\section*{Precursor-mediated uptake of ammonia on silicon dimers}

A model Si(100) surface carries $n$ dimers per unit area and receives a constant flux $F$ of ammonia molecules. The problems below lead from the walk of one weakly bound molecule to the exposure that a surface with hydrogen-blocked dimers needs.

\subsection*{Conventions and premises}

\begin{itemize}
\item $q$ is the fraction of all dimers that are occupied, by ammonia or by hydrogen. A dimer that is not occupied is called open.
\item $b$ is the fraction blocked by hydrogen before the exposure starts, with $0\le b<1$. A surface with $b=0$ is called clean.
\item $y=(q-b)/(1-b)$ is the fraction of the initially open dimers that ammonia has filled.
\item $S$ is the sticking probability per incident molecule, and $S_0$ is its value at $q=0$.
\item $x=S_0Ft/n$ is the reduced exposure after time $t$. It has no unit.
\end{itemize}

The model rests on four premises.
\begin{enumerate}
\item One reacting ammonia molecule occupies one open dimer. Occupied dimers stay occupied.
\item An incident molecule is trapped in a mobile precursor state with probability $\alpha$, whether the dimer below it is open or occupied. Otherwise it returns to the gas.
\item The first dimer below a trapped molecule and the target of each hop are drawn independently. Each is open with probability $1-q$.
\item The walk of a precursor is treated as instantaneous, so $q$ is constant during it. Precursors are not counted in $q$.
\end{enumerate}

\subsection*{Problem 1: from hops to a sticking law}

Over an open dimer the precursor reacts with probability $a$, desorbs with probability $d$ and otherwise hops. Over an occupied dimer it desorbs with probability $f$ and otherwise hops. Take $a>0$, $d\ge 0$, $a+d\le 1$ and $0<f\le 1$. Find $S(q)$.

\paragraph{Solution.}
Let $s$ be the probability that a trapped molecule finally reacts, counted before its dimer is drawn. By premise 3 a hop puts the molecule back into this same situation, so its chance of reacting after a hop is again $s$. Summing over the two kinds of dimer gives
\begin{equation}
s=(1-q)\left[a+(1-a-d)s\right]+q(1-f)s .
\label{eq:walk}
\end{equation}
Collecting the terms in $s$ leaves
\begin{equation}
s\left[(1-q)(a+d)+qf\right]=(1-q)a .
\end{equation}
The bracket is positive because $a+d>0$ and $f>0$. Dividing by it and multiplying by the trapping probability, $S=\alpha s$, yields the Kisliuk law
\begin{equation}
S=S_0\,\frac{1-q}{1-q+Kq},\qquad
S_0=\frac{\alpha a}{a+d},\qquad
K=\frac{f}{a+d}.
\label{eq:kisliuk}
\end{equation}
The parameter $K$ compares two probabilities per visit: that of being lost over an occupied dimer, and that of ending the walk, by reaction or desorption, over an open one.

\subsection*{Problem 2: what $K$ does to the sticking curve}

Find the initial slope of $S/S_0$ and the occupation at which $S$ has fallen to $S_0/2$. Compare the curve with the line $1-q$, which describes pure site blocking.

\paragraph{Solution.}
Write the denominator of \eqref{eq:kisliuk} as $D=1-(1-K)q$. The quotient rule gives
\begin{equation}
\frac{d}{dq}\frac{S}{S_0}
=\frac{-D+(1-K)(1-q)}{D^2}
=-\frac{K}{D^2},
\end{equation}
and $D=1$ at $q=0$, so the initial slope is $-K$. Setting $S/S_0=1/2$ gives $2(1-q)=1-q+Kq$, hence
\begin{equation}
q_{1/2}=\frac{1}{1+K}.
\label{eq:half}
\end{equation}
The distance from the site-blocking line is
\begin{equation}
\frac{S}{S_0}-(1-q)=(1-q)\,\frac{1-D}{D}=\frac{(1-K)\,q(1-q)}{D}.
\end{equation}
For $K<1$ and $0<q<1$ it is positive: per visit, a precursor is then less likely to be lost over an occupied dimer than to end its walk over an open one. For $K=1$ the curve is the line itself, which is Langmuir sticking.

\subsection*{Problem 3: uptake of a clean surface}

The surface starts at $q=0$. Find the exposure that brings it to the occupation $q<1$.

\paragraph{Solution.}
By premise 1 each molecule that sticks occupies one dimer, so the balance per unit area is
\begin{equation}
n\,\frac{dq}{dt}=F\,S(q).
\label{eq:balance}
\end{equation}
Separating the variables and inserting \eqref{eq:kisliuk} gives
\begin{equation}
x=\int_0^q\frac{1-q'+Kq'}{1-q'}\,dq'
=\int_0^q\left[1+K\left(\frac{1}{1-q'}-1\right)\right]dq' .
\end{equation}
The integral is elementary:
\begin{equation}
\boxed{\;\frac{S_0Ft}{n}=(1-K)\,q-K\ln(1-q)\;}
\label{eq:clean}
\end{equation}
For $K=1$ this becomes $q=1-e^{-x}$, the Langmuir uptake. For $K\to0$ at fixed $q<1$ it becomes $q=x$, a constant sticking probability. For every $K>0$ the logarithm makes the exposure grow without bound as $q\to1$.

\subsection*{Problem 4: a surface that starts partly blocked}

Hydrogen blocks the fraction $b$ before the ammonia arrives. Assume for now that a precursor desorbs with the same probability $f$ over a hydrogen-blocked dimer as over an ammonia-filled one. Find the exposure as a function of $y$, and the sticking law in terms of $y$.

\paragraph{Solution.}
The balance \eqref{eq:balance} is unchanged, but the integration starts at $q=b$:
\begin{equation}
x=(1-K)(q-b)-K\ln\frac{1-q}{1-b}.
\end{equation}
From the definition of $y$ follow $q-b=(1-b)y$ and $1-q=(1-b)(1-y)$. Therefore
\begin{equation}
\boxed{\;\frac{S_0Ft}{n}=(1-K)(1-b)\,y-K\ln(1-y)\;}
\label{eq:blocked}
\end{equation}

Two consequences follow. First, a clean surface needs an exposure larger by $(1-K)\,b\,y$ to fill the same fraction $y$ of its open dimers. For $K<1$ the blocked surface thus reaches a given $y$ sooner, while for $K=1$ both need the same time. Second, the blocked surface follows the curve $q(x)$ of a clean one with a head start of
\begin{equation}
x_{\mathrm{s}}=(1-K)\,b-K\ln(1-b),
\label{eq:shift}
\end{equation}
the exposure at which \eqref{eq:clean} gives $q=b$.

For the sticking law, insert $q=b+(1-b)y$ into \eqref{eq:kisliuk} and abbreviate $D_b=1-b+Kb$. The denominator becomes $D_b-(1-K)(1-b)y$. Since $(1-K)(1-b)=D_b-K$, it equals $D_b(1-y)+Ky$, and
\begin{equation}
S=S_b\,\frac{1-y}{1-y+K_b\,y},\qquad
S_b=S_0\,\frac{1-b}{D_b},\qquad
K_b=\frac{K}{D_b}.
\label{eq:renorm}
\end{equation}
The open dimers of a blocked surface again obey a Kisliuk law, with changed parameters. For $0<K<1$ and $0<b<1$ the identities
\begin{equation}
K_b-K=\frac{K(1-K)\,b}{D_b},\qquad 1-K_b=\frac{(1-K)(1-b)}{D_b}
\end{equation}
show that $K<K_b<1$, so blocking moves the law towards the Langmuir case. The relative loss of initial sticking is
\begin{equation}
1-\frac{S_b}{S_0}=\frac{Kb}{D_b}=K_b\,b,
\label{eq:loss}
\end{equation}
which is smaller than the blocked fraction $b$ itself.

\subsection*{Problem 5: occupation at a given time}

Solve \eqref{eq:blocked} for $y$ when $0<K<1$.

\paragraph{Solution.}
Set $w=1-y$ and $c=(1-K)(1-b)/K$, which is positive. Dividing \eqref{eq:blocked} by $K$ gives
\begin{equation}
\ln w+c\,w=c-\frac{x}{K}.
\end{equation}
Exponentiating and multiplying by $c$ turns this into
\begin{equation}
(c\,w)\,e^{c\,w}=c\,e^{\,c-x/K}.
\end{equation}
The Lambert function $W$ is defined by $W(z)\,e^{W(z)}=z$. For $z>0$ it has one real value, so
\begin{equation}
y=1-\frac{1}{c}\,W\!\left(c\,e^{\,c-x/K}\right).
\label{eq:lambert}
\end{equation}
At $x=0$ the argument is $c\,e^{c}$, $W$ equals $c$, and $y=0$ as required. At long exposure $w\to0$, so $e^{cw}\to1$ and $w\,e^{x/K}\to e^{c}$. The last open dimers disappear exponentially, with decay constant $1/K$ in the variable $x$.

\subsection*{Problem 6: hydrogen-blocked dimers that hold the precursor differently}

Now let the precursor desorb with probability $f_{\mathrm H}>0$ over a hydrogen-blocked dimer and with probability $f$ over an ammonia-filled one. Define $K_{\mathrm H}=f_{\mathrm H}/(a+d)$. Find the exposure and the initial sticking probability.

\paragraph{Solution.}
In \eqref{eq:walk} the occupied dimers split into a fraction $b$ with hydrogen and a fraction $q-b$ with ammonia. The term $qf$ in the collected equation is replaced by $bf_{\mathrm H}+(q-b)f$, hence
\begin{equation}
S=S_0\,\frac{1-q}{1-q+K_{\mathrm H}b+K(q-b)}.
\label{eq:two}
\end{equation}
Here $S_0$ keeps its meaning $\alpha a/(a+d)$, the initial sticking of a clean surface. With $dq=(1-b)\,dy$ the balance gives
\begin{equation}
x=(1-b)\,y+\int_0^y\frac{K_{\mathrm H}b+K(1-b)y'}{1-y'}\,dy' .
\end{equation}
The two parts of the integral are $-K_{\mathrm H}b\ln(1-y)$ and $K(1-b)\left[-y-\ln(1-y)\right]$. Their sum leads to
\begin{equation}
x=(1-K)(1-b)\,y-\bar K\ln(1-y),\qquad
\bar K=(1-b)K+bK_{\mathrm H}.
\label{eq:general}
\end{equation}
For $K_{\mathrm H}=K$ this is \eqref{eq:blocked}. At the start $q=b$, and \eqref{eq:two} gives
\begin{equation}
S(y=0)=S_0\,\frac{1-b}{1-b+K_{\mathrm H}b}.
\label{eq:initial}
\end{equation}
Given $S_0$ and $b$, the initial sticking of the blocked surface depends on $K_{\mathrm H}$ and not on $K$.

\subsection*{Problem 7: ammonia on Si(100) with preblocked dimers}

Hydrogen blocks 30 percent of the dimers. Ammonia gas of molecular mass 17.03 amu stands above the surface at 300 K and a pressure of 2.0 $\mu$Pa. The model surface has an assumed dimer density of 3.4 nm$^{-2}$. The assumed probabilities are $\alpha=$ 0.9, $a=$ 0.18, $d=$ 0.02 and $f=$ 0.02.

\begin{enumerate}
\item[(a)] Find the flux, $S_0$ and $K$.
\item[(b)] How much initial sticking does the hydrogen cost if $f_{\mathrm H}=f$?
\item[(c)] How long does it take to fill $9/10$ of the open dimers, and how long on a clean surface?
\item[(d)] What is the state of the blocked surface after 30 s?
\item[(e)] How do the initial sticking and the time in (c) change for an assumed $f_{\mathrm H}=$ 0.06?
\end{enumerate}

\paragraph{Solution.}
(a) In an ideal gas with a Maxwell velocity distribution and number density $p/(k_{\mathrm B}T)$, the flux on a wall is the number density times the mean of the inward normal velocity, with outward velocities counted as zero:
\begin{equation}
F=\frac{p}{k_{\mathrm B}T}\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_{\mathrm B}T}}\;e^{-mv^2/(2k_{\mathrm B}T)}\,dv
=\frac{p}{\sqrt{2\pi m k_{\mathrm B}T}} .
\end{equation}
This gives $F=$ 0.0737 nm$^{-2}$\,s$^{-1}$. From \eqref{eq:kisliuk}, $S_0=$ 0.810 and $K=$ 0.100. The time that corresponds to $x=1$ is $n/(S_0F)=$ 56.9 s.

(b) Equation \eqref{eq:renorm} gives $K_b=$ 0.137 and $S_b=$ 0.777. By \eqref{eq:loss} the relative loss is 4.11 percent, although 30 percent of the dimers are blocked. Applied to \eqref{eq:renorm}, the result \eqref{eq:half} says that sticking falls to half of $S_b$ when $y=1/(1+K_b)=$ 0.880.

(c) Equation \eqref{eq:blocked} with $y=9/10$ gives $x=$ 0.797 and a time of 45.4 s. The clean surface needs 59.2 s for the same fraction of its own dimers. It is slower because it has more open dimers to fill and $K<1$. The head start \eqref{eq:shift} of the blocked surface corresponds to 17.4 s of exposure of a clean one.

(d) The reduced exposure is $x=$ 0.527, and \eqref{eq:lambert} with $c=$ 6.30 gives $y=$ 0.663. The ammonia density is $n(1-b)y=$ 1.58 nm$^{-2}$, and the total occupation, hydrogen included, is $q=$ 0.764. Dividing the ammonia density by the dose $Ft$ gives a mean sticking probability of 0.714. It lies below $S_b$ because $S$ falls as $y$ rises.

(e) Now $K_{\mathrm H}=$ 0.300 and $\bar K=$ 0.160. The initial sticking \eqref{eq:initial} drops from 0.777 to 0.718. The time for $y=9/10$ from \eqref{eq:general} rises to 53.3 s. The added time is $\dfrac{n}{S_0F}\,(K_{\mathrm H}-K)\,b\,\ln\dfrac{1}{1-y}$, which grows without bound as the surface fills.

The blocked surface with $f_{\mathrm H}=f$ fills its open dimers ahead of the clean one, and the larger $f_{\mathrm H}$ takes back part of this lead, most visibly towards the end. The curves show $y$ against the exposure time at 300 K and 2.0 $\mu$Pa, with $b=$ 0.3 for both blocked surfaces, $f_{\mathrm H}=$ 0.06 for the slower of them, and $\alpha$, $a$, $d$, $f$ and $n$ as given above. The horizontal line marks the fraction $9/10$ used in (c) and (e).

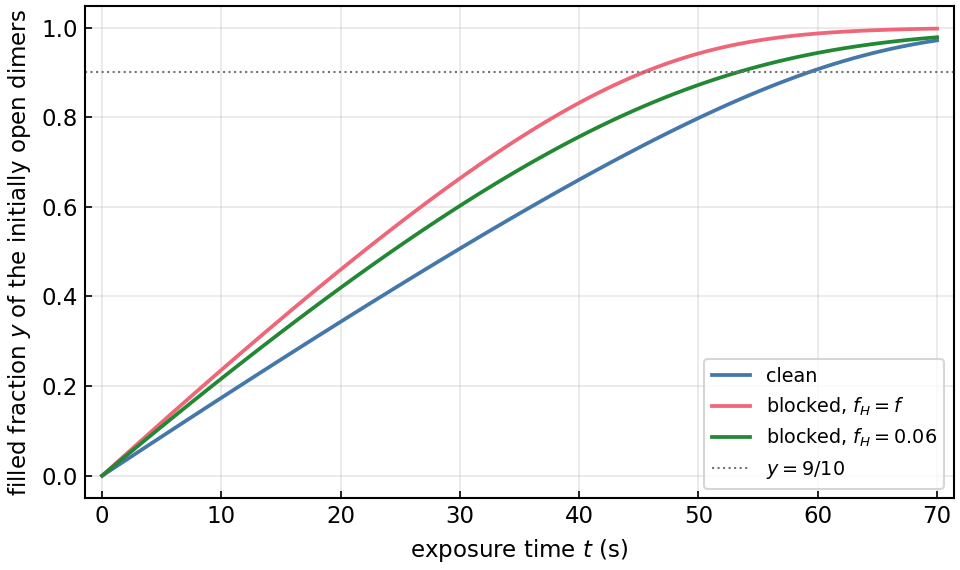

The times to fill a fraction $y$ of the initially open dimers are, in seconds:

\begin{center}
\begin{tabular}{cccc}
\hline
$y$ & clean & blocked, $f_{\mathrm H}=f$ & blocked, $f_{\mathrm H}$ of part (e) \\
\hline
$1/2$ & 29.6 & 21.9 & 24.2 \\
$3/4$ & 46.3 & 34.8 & 39.5 \\
$9/10$ & 59.2 & 45.4 & 53.3 \\
\hline
\end{tabular}
\end{center}

These times belong to the model with its assumed dimer density and hop probabilities. For other values of $n$ or $F$ at the same probabilities, every entry scales as $n/F$.